# Average-of-configuration energy and open-shell coupling coefficients

A self-consistent-field (SCF) calculation minimises an energy expression with respect to the orbitals. A partly filled shell can be occupied in several ways, each with its own Slater determinant, so the expression has to be chosen first. The choice derived here is the mean over all determinants of the configuration. We obtain it by counting, express it through two coupling coefficients $a$ and $b$, reduce it to radial integrals for an atom, and evaluate it for the $2p^2$ configuration of carbon.

## 1. Premises and conventions

We use atomic units: lengths are in bohr, and energies are in hartree, with $E_\mathrm{h}$ = 27.211 eV.

1. **Hamiltonian.** The electrons are nonrelativistic and the nuclei are fixed. The electronic Hamiltonian $H$ is the sum of a one-electron operator $h$ (kinetic energy plus nuclear attraction) for each electron and a repulsion $1/r_{12}$ for each pair of electrons. It does not depend on spin.
2. **Restricted orbitals.** The spatial orbitals $\varphi_i$ are orthonormal. Each combines with spin up or spin down to give two spin orbitals. The same orbitals serve for every determinant.
3. **Configuration.** The orbitals are grouped into shells. Shell $A$ has $d_A$ spatial orbitals and holds a fixed number $n_A$ of electrons, with $1\le n_A\le 2d_A$. Its fractional occupation is $f_A=n_A/(2d_A)$. The shell is closed if $f_A=1$ and open otherwise.
4. **Equal weights.** All determinants in the set being averaged have the same weight.
5. **Atomic orbitals.** Where we treat an atom, there is one point nucleus of charge $Z$. A shell then consists of the $d=2l+1$ orbitals $u(r)Y_{lm}(\Omega)/r$, with $m=-l,\dots,l$. They share one real radial function with $\int_0^\infty u^2\,\mathrm{d}r=1$, and the $Y_{lm}$ are normalised spherical harmonics of the direction $\Omega$.

The shell label is dropped when a single shell is meant. The one-electron integrals are $h_{ii}=\langle\varphi_i|h|\varphi_i\rangle$. The Coulomb and exchange integrals are

$$
J_{ij}=\iint\frac{|\varphi_i(1)|^2\,|\varphi_j(2)|^2}{r_{12}}\,\mathrm{d}^3r_1\,\mathrm{d}^3r_2,
$$

$$
K_{ij}=\iint\frac{\varphi_i^*(1)\varphi_j(1)\,\varphi_j^*(2)\varphi_i(2)}{r_{12}}\,\mathrm{d}^3r_1\,\mathrm{d}^3r_2 .
$$

Both are symmetric in $i$ and $j$, and setting $j=i$ shows that $K_{ii}=J_{ii}$.

Label the spin orbitals by $p$ and $q$, with spins $\sigma_p$ and $\sigma_q$. A determinant $D$ is specified by occupation numbers $\nu_p$, equal to 1 for an occupied spin orbital and 0 for an empty one. For orthonormal orbitals the Slater–Condon rule gives its energy as

$$
E_D=\sum_p \nu_p h_{pp}+\sum_{p<q}\nu_p\nu_q\left(J_{pq}-\delta_{\sigma_p\sigma_q}K_{pq}\right). \tag{1}
$$

The integrals are those of the spatial parts. Every pair of electrons contributes a Coulomb integral, and a pair with parallel spins also contributes minus an exchange integral.

## 2. The average is a centre of gravity

In each shell we choose $n_A$ of the $2d_A$ spin orbitals. The number of determinants and their mean energy are therefore

$$
\mathcal N=\prod_A\binom{2d_A}{n_A},\qquad E_\mathrm{av}=\frac{1}{\mathcal N}\sum_D E_D .
$$

The determinants are orthonormal, and the $E_D$ are the diagonal elements of the matrix of $H$ in this basis. The trace of a matrix equals the sum of its eigenvalues. Hence $E_\mathrm{av}$ is also the mean of the $\mathcal N$ levels found by diagonalising $H$ within the configuration, and it can be computed without any off-diagonal element.

For an atom, the space spanned by the determinants is mapped onto itself by rotations of the positions and by rotations of the spins. Since $H$ commutes with both, the levels group into terms ${}^{2S+1}L$ of total orbital angular momentum $L$ and total spin $S$. A term contains $(2L+1)(2S+1)$ states of equal energy, so

$$
E_\mathrm{av}=\frac{\sum_\text{terms}(2L+1)(2S+1)\,E({}^{2S+1}L)}{\sum_\text{terms}(2L+1)(2S+1)} . \tag{2}
$$

This degeneracy-weighted mean is called the centre of gravity of the configuration.

## 3. Averaging by counting

By premise 2 the integrals in (1) are the same for all determinants. Averaging (1) thus reduces to finding the means $\langle\nu_p\rangle$ and $\langle\nu_p\nu_q\rangle$, which are the probabilities that one spin orbital, or a pair of them, is occupied.

**One spin orbital.** If $p$ is occupied, the other $n-1$ electrons of its shell are distributed over $2d-1$ places. The choices in other shells cancel from the ratio, which leaves

$$
\langle\nu_p\rangle=\binom{2d-1}{n-1}\Big/\binom{2d}{n}=\frac{n}{2d}=f . \tag{3}
$$

**Two spin orbitals in one shell.** If $p$ and $q\ne p$ are both occupied, the other $n-2$ electrons are distributed over $2d-2$ places:

$$
\langle\nu_p\nu_q\rangle=\binom{2d-2}{n-2}\Big/\binom{2d}{n}=\frac{n(n-1)}{2d(2d-1)} . \tag{4}
$$

For $n=1$ no determinant contains such a pair, and the last expression correctly gives zero.

**Two spin orbitals in different shells.** The choices in shells $A$ and $B$ are independent, so the probabilities multiply: $\langle\nu_p\nu_q\rangle=f_Af_B$.

These probabilities do not depend on which members of the shells are picked, so they can be taken outside the sums. To do the remaining sums over spin, define

$$
W_{AB}=\sum_{i\in A}\sum_{j\in B}\left(2J_{ij}-K_{ij}\right). \tag{5}
$$

Two spatial orbitals have four spin combinations, two of them parallel, and these add up to $4J_{ij}-2K_{ij}$. The sum over all pairs between two different shells is therefore $2W_{AB}$.

Within one shell we may include the terms with $p=q$, because each is $J_{ii}-K_{ii}=0$. The unrestricted sum over $p$ and $q$ is then $2W_{AA}$. It counts each pair twice, so the sum over $p<q$ is $W_{AA}$. Collecting the three kinds of contribution gives

$$
E_\mathrm{av}=\sum_A 2f_A\sum_{i\in A}h_{ii}
+\sum_A\frac{n_A(n_A-1)}{2d_A(2d_A-1)}\,W_{AA}
+\sum_{A<B}2f_Af_B\,W_{AB}. \tag{6}
$$

Equation (6) rests on premises 1–4 and needs no spatial symmetry.

## 4. The coupling coefficients

Now let there be one open shell $O$, with $n$ electrons in $d$ spatial orbitals. Merge all closed shells into one set $C$, for which the occupation probabilities are 1. We define the coupling coefficients $a$ and $b$ in Roothaan's convention:

$$
E=2\sum_{i\in C}h_{ii}+W_{CC}+2f\sum_{i\in O}h_{ii}+2fW_{CO}+E_{OO}, \tag{7}
$$

$$
E_{OO}=f^2\sum_{i\in O}\sum_{j\in O}\left(2a\,J_{ij}-b\,K_{ij}\right),\qquad f=\frac{n}{2d}. \tag{8}
$$

The double sum runs over all ordered pairs and includes $i=j$.

The first four terms of (7) already agree with (6). The term $E_{OO}$, the repulsion within the open shell, agrees with (6) if $f^2a$ and $f^2b$ both equal the pair probability (4). Dividing (4) by $f^2=n^2/(4d^2)$ gives

$$
\boxed{\,a=b=\frac{2d\,(n-1)}{n\,(2d-1)}\,} \tag{9}
$$

The coefficient is thus the ratio of the pair probability to the value $f^2$ that independent occupations would give. It can be rewritten as

$$
a=1-\frac{2d-n}{n(2d-1)} .
$$

For a full shell $a=b=1$, and (7) becomes the closed-shell energy. For a partly filled shell $a<1$, because once an electron occupies $p$, just $n-1$ electrons remain to occupy $q$. For a single electron $a=b=0$, so that electron does not repel itself.

The coefficient rises steeply with the first few electrons and reaches the value 1 of independent occupations only when the shell is full; at a given fractional occupation, the smallest shell falls furthest short of it. The curves show (9) against $f=n/(2d)$, from $f=1/6$ upwards, for shells of $d=3$, 5 and 7 spatial orbitals. Only whole numbers $n$ describe a configuration, and these are marked by points for $d=3$.

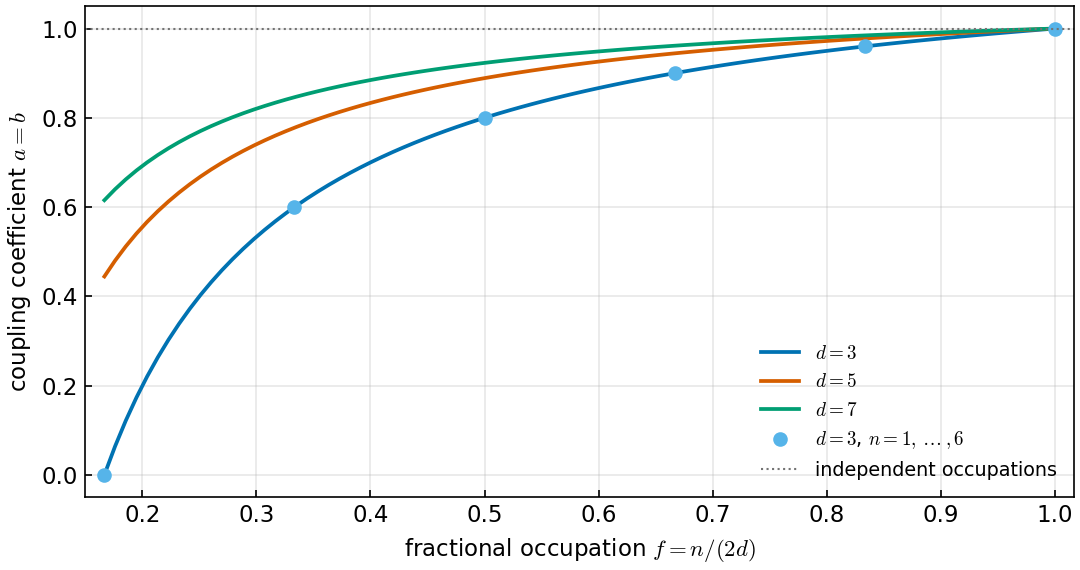

## 5. The maximum-spin average

Keep one open shell and assume $d\ge2$ and $1\le n\le d$. All $n$ electrons can then have spin up, which gives $\binom dn$ determinants with spin projection $M_S=n/2$. The configuration has no larger projection, so each of them has $S=n/2$.

Every multiplet with $S=n/2$ has one component with $M_S=n/2$, and its $n+1$ components have equal energy because $H$ does not depend on spin. By the trace argument of Section 2, the mean over the spin-up determinants is therefore the centre of gravity of the maximum-spin states. We call it $E_\mathrm{ms}$.

The counting is that of Section 3 with $d$ places instead of $2d$. For spin-up orbitals $p\ne q$ of the open shell,

$$
\langle\nu_p\rangle=\frac nd=2f,\qquad
\langle\nu_p\nu_q\rangle=\binom{d-2}{n-2}\Big/\binom dn=\frac{n(n-1)}{d(d-1)} .
$$

Each open spatial orbital holds $2f$ electrons on average, as before. An electron in orbital $j$ interacts with a doubly occupied orbital $i$ through $2J_{ij}-K_{ij}$, whichever spin it has. The first four terms of (7) are therefore unchanged.

Within the open shell all spins are parallel, so each pair contributes $J_{ij}-K_{ij}$. Adding the vanishing terms with $i=j$, and halving to correct for double counting, we find

$$
E_{OO}=\frac{n(n-1)}{2d(d-1)}\sum_{i\in O}\sum_{j\in O}\left(J_{ij}-K_{ij}\right). \tag{10}
$$

This has the form (8) if $2af^2$ and $bf^2$ both equal the factor in front of the sum. Dividing by $f^2$ gives

$$
\boxed{\,a=\frac{d\,(n-1)}{n\,(d-1)},\qquad b=2a\,} \tag{11}
$$

For the half-filled shell, $n=d$, there is a single spin-up determinant, and (11) gives $a=1$ and $b=2$.

## 6. Reduction to radial integrals for an atom

### Sums over a shell

The averages contain $J_{ij}$ and $K_{ij}$ summed over whole shells. Introduce the shell density matrix $\rho_A(1,2)=\sum_{i\in A}\varphi_i(1)\varphi_i^*(2)$. Summing the definitions of Section 1 over $i\in A$ and $j\in B$ gives

$$
\sum_{ij}J_{ij}=\iint\frac{\rho_A(1,1)\,\rho_B(2,2)}{r_{12}}\,\mathrm{d}^3r_1\,\mathrm{d}^3r_2,
$$

$$
\sum_{ij}K_{ij}=\iint\frac{\rho_A(2,1)\,\rho_B(1,2)}{r_{12}}\,\mathrm{d}^3r_1\,\mathrm{d}^3r_2 .
$$

A unitary mixing of the orbitals within a shell leaves $\rho_A$ unchanged. Real orbitals such as $p_x,p_y,p_z$ therefore give the same averages as the complex ones.

We now use premise 5. Let $\omega$ be the angle between the two position vectors and $P_l$ a Legendre polynomial. The addition theorem for spherical harmonics gives

$$
\rho_A(1,2)=\frac{u_A(r_1)\,u_A(r_2)}{r_1r_2}\,\frac{2l+1}{4\pi}\,P_l(\cos\omega). \tag{12}
$$

With $r_<$ and $r_>$ the smaller and the larger of the two radii, the Laplace expansion of the repulsion is

$$
\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\,P_k(\cos\omega). \tag{13}
$$

The radial integrations then produce the Slater integrals

$$
F^k(A,B)=\int_0^\infty\!\!\int_0^\infty u_A^2(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,u_B^2(r_2)\,\mathrm{d}r_1\,\mathrm{d}r_2,
$$

$$
G^k(A,B)=\int_0^\infty\!\!\int_0^\infty u_A(r_1)u_B(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,u_A(r_2)u_B(r_2)\,\mathrm{d}r_1\,\mathrm{d}r_2 .
$$

The superscript $k$ is an index, not a power. Within one shell $G^k(A,A)=F^k(A,A)$.

### Angular integrations

Let shells $A$ and $B$ have angular momenta $l$ and $l'$, and sizes $d=2l+1$ and $d'=2l'+1$. The angular integrands depend on $x=\cos\omega$ alone. For such a function, integration over both directions equals $8\pi^2$ times integration over $x$ from $-1$ to $1$. The two density matrices supply $dd'/(4\pi)^2$, so the net prefactor is $dd'/2$.

In the Coulomb sum both densities are spherical, since $P_l(1)=1$. The integral of $P_k$ is 2 for $k=0$ and zero for $k>0$, which leaves

$$
\sum_{ij}J_{ij}=dd'\,F^0(A,B). \tag{14}
$$

In the exchange sum three Legendre polynomials meet. Their integral is the square of a Wigner $3j$ symbol:

$$
\frac12\int_{-1}^1P_l\,P_k\,P_{l'}\,\mathrm{d}x=\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2 . \tag{15}
$$

It vanishes unless $l+k+l'$ is even and $|l-l'|\le k\le l+l'$. The exchange sum therefore has a finite number of terms:

$$
\sum_{ij}K_{ij}=dd'\sum_k\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2G^k(A,B). \tag{16}
$$

### Energy within a shell

For $A=B$ and $k=0$, the normalisation of $P_l$ makes (15) equal to $1/d$. Separate this term and abbreviate the rest:

$$
T=\sum_{k>0}\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2F^k,\qquad
\sum_{ij}J_{ij}=d^2F^0,\qquad
\sum_{ij}K_{ij}=dF^0+d^2T . \tag{17}
$$

Then $W_{AA}=d(2d-1)F^0-d^2T$. Multiply by the pair probability (4) and use $d/(2d-1)=(2l+1)/(4l+1)$. The mean repulsion within the shell $l^n$ is

$$
\boxed{\,E_{AA}=\frac{n(n-1)}2\left[F^0-\frac{2l+1}{4l+1}\sum_{k>0}\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2F^k\right]} \tag{18}
$$

This is the number of electron pairs times a mean energy per pair.

### Energy between shells

For two shells with $n$ and $n'$ electrons, the weight in (6) is $2f_Af_B=nn'/(2dd')$. Inserting (14) and (16) into $W_{AB}$ cancels the factor $dd'$:

$$
\boxed{\,E_{AB}=nn'\left[F^0(A,B)-\frac12\sum_k\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2G^k(A,B)\right]} \tag{19}
$$

Here the sum includes $k=0$ when $l=l'$.

### Total energy

The one-electron integral has the same value $I_A$ for every $m$. After an integration by parts in the kinetic term it reads

$$
I_A=\int_0^\infty\left[\frac12\left(\frac{\mathrm{d}u_A}{\mathrm{d}r}\right)^2+\left(\frac{l(l+1)}{2r^2}-\frac Zr\right)u_A^2\right]\mathrm{d}r . \tag{20}
$$

Under premises 1–5, with any number of open shells, the centre of gravity is

$$
E_\mathrm{av}=\sum_A n_AI_A+\sum_AE_{AA}+\sum_{A<B}E_{AB}. \tag{21}
$$

For a single open shell with $l\ge1$ and $n\le d$, inserting (17) into (10) gives the maximum-spin counterpart of (18):

$$
E_{OO}=\frac{n(n-1)}2\left[F^0-\frac{2l+1}{2l}\,T\right]. \tag{22}
$$

Subtracting (22) from (18), with the same orbitals in both, yields

$$
E_\mathrm{av}-E_\mathrm{ms}=\frac{n(n-1)}2\,\frac{(2l+1)^2}{2l\,(4l+1)}\,T . \tag{23}
$$

Each $F^k$ is positive because its integrand is non-negative and not identically zero. For $n\ge2$ the maximum-spin average therefore lies below the centre of gravity.

## 7. The $p^2$ shell, determinant by determinant

For $p^2$ we have $d=3$, $n=2$ and $f=1/3$. Equation (9) gives $a=b=3/5$, and (11) gives $a=3/4$, $b=3/2$. With $P_1=x$ and $P_2=(3x^2-1)/2$, equation (15) gives $T=\tfrac2{15}F^2$. The repulsion within the shell is then $F^0-\tfrac2{25}F^2$ from (18), and $F^0-\tfrac15F^2$ from (22).

Listing the 15 determinants checks both values and also gives the separate terms. Apply the addition theorem to $P_2$ in (13) and define the angular integrals

$$
c_{mm'}=\sqrt{\frac{4\pi}5}\int Y_{1m}^*\,Y_{2,m-m'}\,Y_{1m'}\,\mathrm{d}\Omega .
$$

The integrals between individual $p$ orbitals become

$$
J_{mm'}=F^0+c_{mm}c_{m'm'}F^2,\qquad K_{mm'}=\delta_{mm'}F^0+c_{mm'}^2F^2 .
$$

Integration gives $c_{11}=c_{-1,-1}=-1/5$, $c_{00}=2/5$, $c_{\pm1,0}^2=3/25$ and $c_{1,-1}^2=6/25$. By (1), each determinant has a repulsion $F^0+yF^2/25$ within the shell, with $y$ as follows.

| Values of $m$ | Spins | Number of determinants | $y$ |
|---|---|---|---|
| $(1,1)$ or $(-1,-1)$ | opposite | 2 | $1$ |
| $(0,0)$ | opposite | 1 | $4$ |
| $(\pm1,0)$ | opposite | 4 | $-2$ |
| $(\pm1,0)$ | parallel | 4 | $-5$ |
| $(1,-1)$ | opposite | 2 | $1$ |
| $(1,-1)$ | parallel | 2 | $-5$ |

The mean of $y$ is $(2+4-8-20+2-10)/15=-2$, in agreement with (18). Every parallel-spin determinant has $y=-5$, in agreement with (22).

Closed shells add the same energy to all 15 determinants, because their density matrices (12) are invariant under rotation and so act alike on every $m$. The terms can now be identified from the total orbital projection $M_L$ and from $M_S$:

- One determinant has $M_L=2$. Its spins are opposite, so it belongs to ${}^1D$, which has $y=1$.
- One determinant has $M_L=1$ and $M_S=1$. It belongs to ${}^3P$, which has $y=-5$.
- These two terms account for $5+9=14$ states, so the remaining state is ${}^1S$. The three determinants with $M_L=M_S=0$ span one state of each term, and their trace is $4+1+1=6$. Hence ${}^1S$ has $y=6-1+5=10$.

Measured from the centre of gravity at $y=-2$, the terms are

$$
E({}^3P)=E_\mathrm{av}-\tfrac3{25}F^2,\quad
E({}^1D)=E_\mathrm{av}+\tfrac3{25}F^2,\quad
E({}^1S)=E_\mathrm{av}+\tfrac{12}{25}F^2 . \tag{24}
$$

With weights 9, 5 and 1 the three shifts sum to zero, as (2) requires.

## 8. Numerical illustration: carbon $1s^22s^22p^2$

Take a free carbon atom, such as one in a carbon-containing process plasma, with $Z$ = 6. We model its orbitals with two normalised Slater-type radial functions,

$$
\chi_1=2\zeta_1^{3/2}\,r\,e^{-\zeta_1r},\qquad
\chi_2=\frac2{\sqrt3}\,\zeta_2^{5/2}\,r^2e^{-\zeta_2r}.
$$

The exponents are assumed parameters, $\zeta_1$ = 5.7 and $\zeta_2$ = 1.6 in inverse bohr, and are held fixed. All energies below belong to this model.

The overlap of the two functions is $s=\int_0^\infty\chi_1\chi_2\,\mathrm{d}r$ = 0.215. To satisfy premise 2 we choose

$$
u_{1s}=\chi_1,\qquad u_{2s}=\frac{\chi_2-s\chi_1}{\sqrt{1-s^2}},\qquad u_{2p}=\chi_2 .
$$

The $2p$ orbitals are orthogonal to both $s$ orbitals through their angular parts. Equation (20) gives $I_{1s}$ = -17.9550, $I_{2s}$ = -3.8100 and $I_{2p}$ = -3.5200 hartree.

Each Slater integral couples two products $g$ and $\tilde g$ of radial functions. Splitting the double integral at $r_1=r_2$ turns it into

$$
\int_0^\infty\frac{g(r)\,\tilde Q_k(r)+\tilde g(r)\,Q_k(r)}{r^{k+1}}\,\mathrm{d}r,\qquad
Q_k(r)=\int_0^r t^k g(t)\,\mathrm{d}t,
$$

where $\tilde Q_k$ is formed from $\tilde g$ in the same way. A term $r^\kappa e^{-\beta r}$ in $g$ contributes $\gamma(\kappa+k+1,\beta r)/\beta^{\kappa+k+1}$ to $Q_k$, with $\gamma$ the lower incomplete gamma function. The remaining integral is done numerically.

Equation (15) gives the angular factor 1 for two $s$ shells with $k=0$, and $1/3$ for an $s$ and a $p$ shell with $k=1$. Equations (18) and (19) then give the following contributions, all in hartree.

| Shells | $F^0$ | Further integral | Expression | Contribution |
|---|---|---|---|---|
| $1s,1s$ | 3.5625 | none | $F^0$ | 3.5625 |
| $2s,2s$ | 0.5673 | none | $F^0$ | 0.5673 |
| $2p,2p$ | 0.5813 | $F^2$ = 0.2812 | $F^0-\tfrac2{25}F^2$ | 0.5588 |
| $1s,2s$ | 0.7975 | $G^0$ = 0.0447 | $4F^0-2G^0$ | 3.1004 |
| $1s,2p$ | 0.7953 | $G^1$ = 0.0492 | $4F^0-\tfrac23G^1$ | 3.1483 |
| $2s,2p$ | 0.5734 | $G^1$ = 0.3721 | $4F^0-\tfrac23G^1$ | 2.0456 |

The repulsions add up to 12.9828 hartree, and the one-electron part $2(I_{1s}+I_{2s}+I_{2p})$ is -50.5700 hartree. By (21), the centre of gravity of the model atom is

**$E_\mathrm{av}$ = -37.5872 hartree.**

Equation (24) places the terms around it.

| Level | Number of states | Energy (hartree) | Shift from $E_\mathrm{av}$ (eV) |
|---|---|---|---|
| ${}^3P$ | 9 | -37.6210 | −0.918 |
| ${}^1D$ | 5 | -37.5535 | 0.918 |
| ${}^1S$ | 1 | -37.4522 | 3.67 |

With these orbitals, the energy expression (7) returns $E_\mathrm{av}$ for $a=b=3/5$. It returns the ${}^3P$ energy for $a=3/4$ and $b=3/2$, because ${}^3P$ is the single maximum-spin term of $p^2$.

Setting $a=b=1$ instead would treat the six $2p$ spin orbitals as independently occupied with probability $1/3$. That multiplies the repulsion within the $2p$ shell by $5/3$ and raises the energy by 10.1 eV above $E_\mathrm{av}$, which is more than the whole ${}^3P$–${}^1S$ interval of 4.59 eV in this model.